Attack velocity and residue diffusivity from two chamber-clean times

Fluorine atoms remove a silicon oxide deposit in which a fraction c of the cations is aluminium. In the model, SiF₄ and O₂ leave while AlF₃ stays as a porous residue, so each cation consumes on average s = 4(1 − c) + 3c = 4 − c fluorine atoms.

Problem

These data are made for the exercise. Films with c = 0.1 and thicknesses x₁ = 100 nm and x₂ = 1000 nm clear in t₁ = 108 s and t₂ = 2950 s. The thicker film leaves h = 150 nm of residue. The fluorine atom density at the outer surface is n₀ = 2 × 10¹⁵ cm⁻³.

The independent relative standard errors are 3 % for each time, 5 % for h and 10 % for n₀. Treat c, x₁, x₂ and an assumed cation density N = 2.2 × 10²² cm⁻³ as error-free. Find the first-order attack velocity k, the residue's effective diffusivity Dₑ and the crossover depth L, with their errors.

Model

Take a planar film and quasi-steady diffusion without fluorine loss inside the residue. Consuming depth x leaves residue of thickness fx. Hold n₀, f, k and Dₑ constant. With fluorine density nᵢ at the buried oxide surface, the diffusive flux equals the reaction flux:

J = Dₑ(n₀ − nᵢ)/(fx) = knᵢ.

Eliminating nᵢ gives J = n₀/(1/k + fx/Dₑ). Integrating sN dx/dt = J from x = 0 at t = 0 yields

x/k + fx²/(2Dₑ) = n₀t/(sN).

Define the crossover as the depth where the linear and parabolic terms are equal: L = 2Dₑ/(fk). There the cleaning rate is one third of its initial value.

Inversion

The ratio y = t/x is a straight line in x:

y = a + bx, with a = sN/(n₀k) and b = sNf/(2n₀Dₑ).

With Δ = x₂ − x₁, the two films give

a = (x₂y₁ − x₁y₂)/Δ = 0.872 s/nm,
b = (y₂ − y₁)/Δ = 0.00208 s/nm².

Since f = h/x₂ = 0.15, the model's parameters are

k = sN/(n₀a) = 4.9 cm/s,
Dₑ = sNf/(2n₀b) = 1.5 × 10⁻⁵ cm²/s,
L = a/b = 420 nm.

The times alone fix L, whereas k needs n₀/(sN), and Dₑ needs f as well.

Error propagation

Work to first order in the relative timing errors ε₁ and ε₂. Substituting δy₁ = b(L + x₁)ε₁ and δy₂ = b(L + x₂)ε₂ into the inversion gives

δa/a = [x₂(L + x₁)ε₁ − x₁(L + x₂)ε₂]/(LΔ),
δb/b = [(L + x₂)ε₂ − (L + x₁)ε₁]/Δ.

Independent contributions add in quadrature, giving 4.3 % for a and 5.0 % for b. Next,

δk/k = −δn₀/n₀ − δa/a,
δDₑ/Dₑ = δh/h − δn₀/n₀ − δb/b,

so the standard errors are 11 % for k and 12 % for Dₑ. The fluorine density supplies more than half of each variance.

Because a and b share the same timing errors, subtract their relative changes before squaring:

δL/L = G(ε₁ − ε₂), with G = (1 + x₁/L)(1 + L/x₂)/(1 − x₁/x₂).

Here G = 1.95, and the relative standard error of L is √2 G times that of one time, or 8.3 %. The factor G exceeds 1 and approaches 1 for x₁ ≪ L ≪ x₂, so choose test films that bracket the crossover widely.

Predicting a longer clean

For x₃ = 2000 nm, extending the straight line gives

t₃ = x₃[(x₂ − x₃)y₁ + (x₃ − x₁)y₂]/Δ.

Adding its two timing contributions in quadrature yields t₃ = 1.01 × 10⁴ s with a standard error of 3.8 %, independent of the errors in n₀ and h. Scaling the thin film's time in proportion to thickness would allow just 2160 s and leave oxide beneath the residue.

Compared with its linear term ax alone, the full clearing time t = ax + bx² grows ever faster with thickness, as the logarithmic plot shows for fixed a = 0.872 s/nm and b = 0.00208 s/nm². The curve bends from slope 1 towards slope 2 around L = 420 nm, where the reaction and diffusion terms cross. The two test films lie on either side of this bend, and at x₃ = 2000 nm diffusion through the residue dominates, which is why proportional scaling falls short.

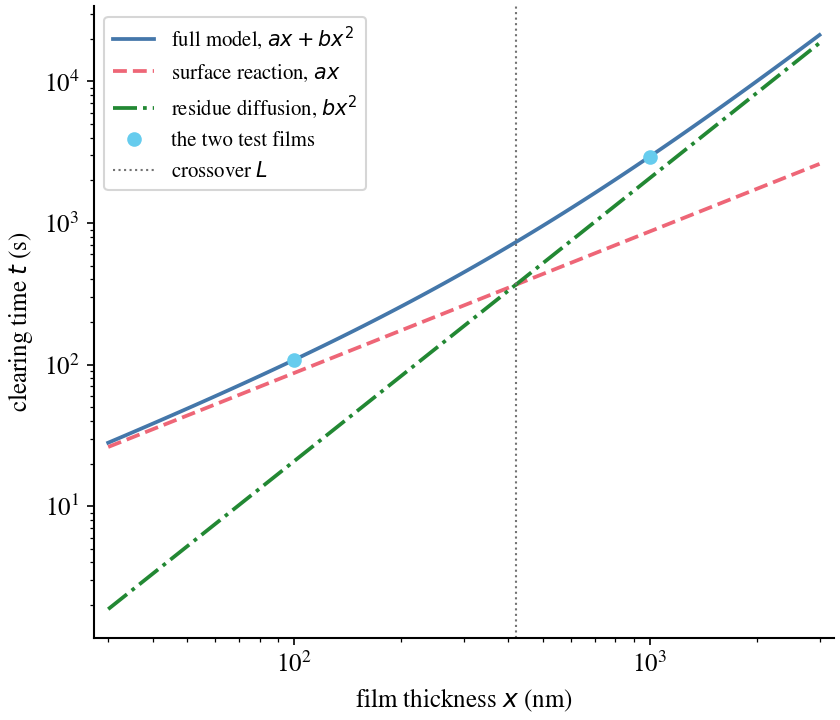

